Terrace-exposure law for impurity burial by passing steps

A nickel deposit that grows by the passage of steps takes up sulfur from saccharin in the bath when a step covers an adsorbed molecule. The sulfur content then depends on how long each terrace was exposed before the next step arrived. One adsorption site with two states contains this competition and can be solved in closed form.

1. Premises and conventions

The model deposit obeys the following premises.

(a) Each step has height a. It buries whatever is adsorbed on the site it passes and leaves a clean site on top.
(b) A site is empty or holds one molecule. An empty site fills at rate α, and an occupied site empties at rate β. Both rates are constant in time and independent of the neighbouring sites. The saccharin concentration at the surface is fixed and is contained in α.
(c) Adsorbed molecules do not hop between sites, and buried sulfur stays where it is. Each buried molecule leaves one sulfur atom.
(d) Steps pass a given site at equal intervals τ. This premise is relaxed in section 5.

The growth rate v is the thickness gained per unit time, averaged over whole intervals. One interval adds the thickness a, so τ = a/v. The number of sites per unit area is Γ_s, and c is the number of sulfur atoms per unit volume of deposit. Two combinations of the rates recur:

k = α + β,  θ_eq = α/(α + β).

The first is the relaxation rate of the coverage and the second is its equilibrium value on a surface that is never covered. The ratio of exposure time to relaxation time is

x = kτ = ka/v.

2. One site, two states

Let p be the column of probabilities (empty, occupied). Between two passages dp/dt = Wp, where, written row by row,

W = [[−α, β], [α, −β]].

Multiplication gives W² = −kW, hence Wⁿ = (−k)ⁿ⁻¹W for n ≥ 1. The exponential series therefore sums to

exp(Wt) = I + W(1 − e^(−kt))/k.

A passing step turns either state into an empty site. Its matrix is

B = [[1, 1], [0, 0]].

After a passage p = (1, 0). The occupied component a time t later is the lower left element of exp(Wt):

θ(t) = (α/k)(1 − e^(−kt)) = θ_eq(1 − e^(−kt)).

The next step finds the site occupied with probability

q = θ(τ) = θ_eq(1 − e^(−x)).

The reset erases the memory of earlier layers. Whatever the state of the surface at the start, every layer after the first burial receives the same mean occupation q. The periodic state is thus reached after one passage.

3. From the site to the deposit

A layer of thickness a contains Γ_s q sulfur atoms per unit area. Dividing by a gives the terrace-exposure law:

c = (Γ_s θ_eq/a)[1 − exp(−ka/v)].

The mean number of atoms is the sum of the site means, so the passage from one site to many requires no further averaging.

Slow growth means x → ∞. Then c tends to the plateau

c_0 = Γ_s θ_eq/a,

and the relative shortfall from it is e^(−x).

Fast growth means x → 0. For u > 0 the inequalities 1 − u < e^(−u) < 1 hold. Integrating them from 0 to x gives

x − x²/2 < 1 − e^(−x) < x.

The leading term is therefore

c → Γ_s θ_eq k/v = Γ_s α/v,

with a relative shortfall below x/2. The desorption rate β and the step height a have both dropped out. A freshly exposed site is buried before desorption matters, and the amount taken up is the adsorption rate times the exposure time.

The plateau and the 1/v line cross at v* = ka. There x = 1 and the law gives c = (1 − 1/e)c_0. The local slope on a double logarithmic plot is

−d ln c/d ln v = x/(eˣ − 1).

Since (eˣ − 1)/x = 1 + x/2 + x²/6 + … increases with x, this slope rises steadily from 0 in slow growth to 1 in fast growth. At v* it equals 0.582.

The sulfur burial flux J = cv behaves in the opposite sense to c:

J = Γ_s α(1 − e^(−x))/x = Γ_s α ∫₀¹ e^(−xu) du.

The integral decreases with x, so J increases with v and approaches Γ_s α. Faster growth buries more sulfur per unit time but dilutes it in a still larger volume of nickel.

For numbers, take an assumed step height a = 0.2 nm, an assumed site density Γ_s = 1 nm⁻², and assumed rates α = 1 s⁻¹ and β = 9 s⁻¹. These define a model deposit. They give k = 10 s⁻¹, θ_eq = 0.100, a plateau c_0 = 0.500 nm⁻³ and a crossover rate v* = 2 nm/s.

v (nm/s) | x | c (nm⁻³) | J (nm⁻² s⁻¹)
0.2 | 10 | 0.500 | 0.100
1 | 2 | 0.432 | 0.432
2 | 1 | 0.316 | 0.632
5 | 0.400 | 0.165 | 0.824
20 | 0.100 | 0.0476 | 0.952

In the first row the relative distance from the plateau is 4.54 × 10⁻⁵. In the last row c lies 4.84 percent below the 1/v line.

4. Buried coverage and mean surface coverage

The coverage that enters the deposit is the coverage at the end of the exposure. It differs from the coverage averaged over the terrace. For a train of straight steps with spacing L and speed u, the interval is τ = L/u. A site at distance y behind the last step has been exposed for the time y/u, so its coverage is θ_eq(1 − e^(−ky/u)). The average over 0 < y < L is

θ_m = θ_eq[1 − (1 − e^(−x))/x].

The coverage rises with y, hence θ_m < q. The ratio q/θ_m tends to 1 in slow growth. In fast growth the coverage rises linearly across the terrace, and the ratio tends to 2. At v = 5 nm/s the model has q = 0.0330 and θ_m = 0.0176, a ratio of 1.88. Replacing q by the mean surface coverage in c = Γ_s q/a would thus underestimate the sulfur content, by a factor that approaches 2 in fast growth.

5. General passage times

Now let the intervals vary from layer to layer, with each interval independent of the state of the site. Premises (a) to (c) remain. A stack of n layers has thickness na and takes the sum of n intervals to grow, so the mean interval is ⟨τ⟩ = a/v. Each layer starts clean and is buried after its own exposure. Averaging the one-site result over the layers gives the general statement

c = (Γ_s θ_eq/a)[1 − ⟨e^(−kτ)⟩].

The mean growth rate alone does not fix this average. The function 1 − e^(−kτ) is strictly concave in τ, and Jensen's inequality yields

c ≤ (Γ_s θ_eq/a)[1 − exp(−ka/v)],

with equality only if all intervals are equal, apart from a set of probability zero. At given v, k, θ_eq, Γ_s and a, the terrace-exposure law for regular steps is therefore the upper bound for all step sequences of this kind.

The limits follow when the intervals are written as τ = (a/v)g, where g has mean 1 and a distribution that does not change with v.

Fast growth: (1 − e^(−xg))/x tends to g and never exceeds g. By dominated convergence its mean tends to ⟨g⟩ = 1. The 1/v law c → Γ_s α/v thus holds for every such distribution.

Slow growth: e^(−xg) tends to 0 where g > 0 and equals 1 where g = 0. Hence c → c_0[1 − P(g = 0)]. The plateau keeps its height c_0 unless a finite fraction of the layers is covered with no exposure at all.

Two small models show what happens between the limits.

Alternating intervals. Let the intervals be (1 + s)a/v and (1 − s)a/v in turn, with 0 ≤ s ≤ 1. The average over the two layers is

c/c_0 = 1 − e^(−x) cosh(sx).

For s = 0 this is the regular law. For s = 1 the steps pass in pairs, and the middle terrace is exposed for no time:

c/c_0 = (1 − e^(−2x))/2.

This is the regular law for a step of height 2a. The plateau is halved, while the 1/v branch is unchanged. In the same way, a bunch of m coincident steps exposes one layer in m for the time ma/v, and

c = (Γ_s θ_eq/(ma))[1 − exp(−mka/v)].

Memoryless passages. Let a step arrive at the constant rate r = v/a, independent of the time since the last one. The occupation P of the site in the steady state balances filling against desorption and burial:

α(1 − P) = (β + r)P,  so  P = α/(k + r).

Burials occur at rate rP and passages at rate r, so the buried amount per layer is P. With r = k/x,

c/c_0 = x/(1 + x).

The general average gives the same result with the interval density r e^(−rτ). Here the buried coverage equals the mean surface coverage, because the arrival of a step carries no information about the age of the terrace.

The three sequences compare as follows, with the same parameters and the same mean growth rates. All concentrations are in nm⁻³.

v (nm/s) | regular | pairs | memoryless
0.2 | 0.500 | 0.250 | 0.455
1 | 0.432 | 0.245 | 0.333
2 | 0.316 | 0.216 | 0.250
5 | 0.165 | 0.138 | 0.143
20 | 0.0476 | 0.0453 | 0.0455

The ratio of the regular to the memoryless result is

ρ(x) = (1 − e^(−x))(1 + x)/x.

It tends to 1 at both ends. Setting its derivative to zero gives eˣ = 1 + x + x². For x > 0 this is equivalent to

1/2 + x/6 + x²/24 + … = 1,

whose left side increases from 1/2 without bound, so there is one positive root. It lies at x = 1.79, where ρ = 1.30. In the model deposit this corresponds to v = 1.12 nm/s. Irregularity of the memoryless kind can therefore lower the sulfur content by at most 23.0 percent of the regular value.

The sulfur concentration c is plotted against the growth rate v for the three sequences and for the 1/v law, with a = 0.2 nm, Γ_s = 1 nm⁻², α = 1 s⁻¹ and β = 9 s⁻¹ held fixed. The regular curve lies above the other two sequences throughout, and in slow growth the pairs level off at half its plateau. Beyond v* all three curves approach the common line Γ_s α/v.

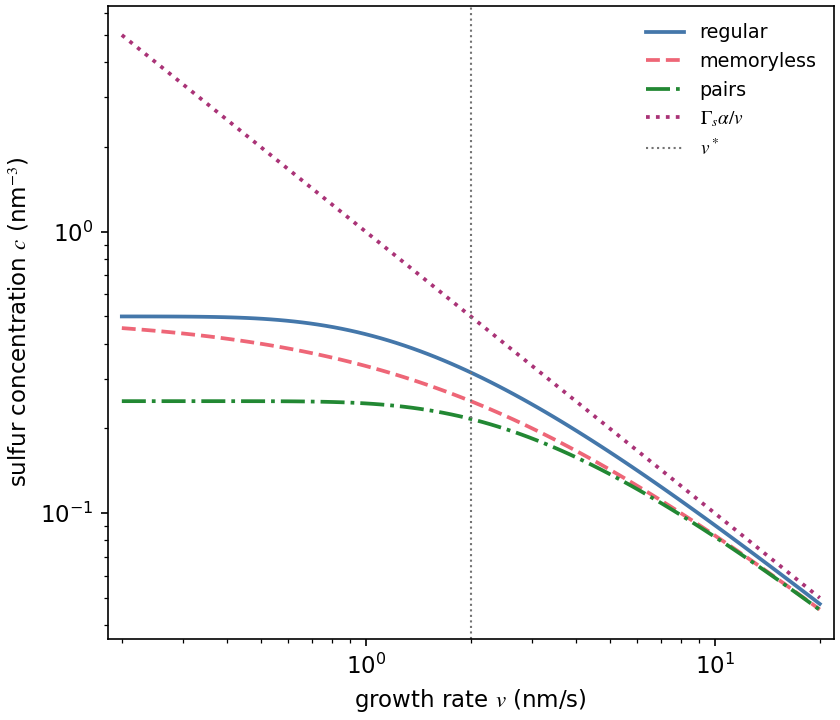

6. Rate constant from two growth rates

For regular steps, doubling the growth rate at fixed α and β replaces x by x/2. Since 1 − e^(−x) = (1 − e^(−x/2))(1 + e^(−x/2)), the ratio of the two concentrations is

Q = c(v)/c(2v) = 1 + e^(−x/2).

It lies between 1, on the plateau, and 2, on the 1/v branch. Solving for k gives

k = −(2v/a) ln(Q − 1).

The plateau follows from e^(−x) = (Q − 1)²:

c_0 = c(v)/[1 − (Q − 1)²].

The two readings determine k and the product Γ_s θ_eq = ac_0 once a is known. They do not separate Γ_s from θ_eq.

Problem. Two made-up readings for a model deposit with a = 0.2 nm are c = 0.32 nm⁻³ at v = 2 nm/s and c = 0.2 nm⁻³ at v = 4 nm/s. Find k and c_0 for regular and for memoryless passages. Decide whether a third reading at a quarter of the lower rate or at twice the higher rate separates the two descriptions better, measured by their relative difference.

Solution. The ratio is Q = 1.60. Regular passages give x = −2 ln(Q − 1) = 1.02 at the lower rate, hence k = 10.2 s⁻¹ and c_0 = 0.500 nm⁻³.

For memoryless passages Q = (2 + x)/(1 + x), so x = (2 − Q)/(Q − 1) = 0.667. This gives k = 6.67 s⁻¹ and c_0 = c(v)(1 + x)/x = 0.800 nm⁻³.

At a quarter of the lower rate x is four times as large. The predictions are 0.492 nm⁻³ for regular and 0.582 nm⁻³ for memoryless passages. At twice the higher rate x is a quarter of its value at the lower rate, and the predictions are 0.113 nm⁻³ and 0.114 nm⁻³. Relative to the regular value, the differences are 18.4 percent in slow growth and 1.41 percent in fast growth. The slow reading separates the two descriptions better: it approaches the two different plateaus.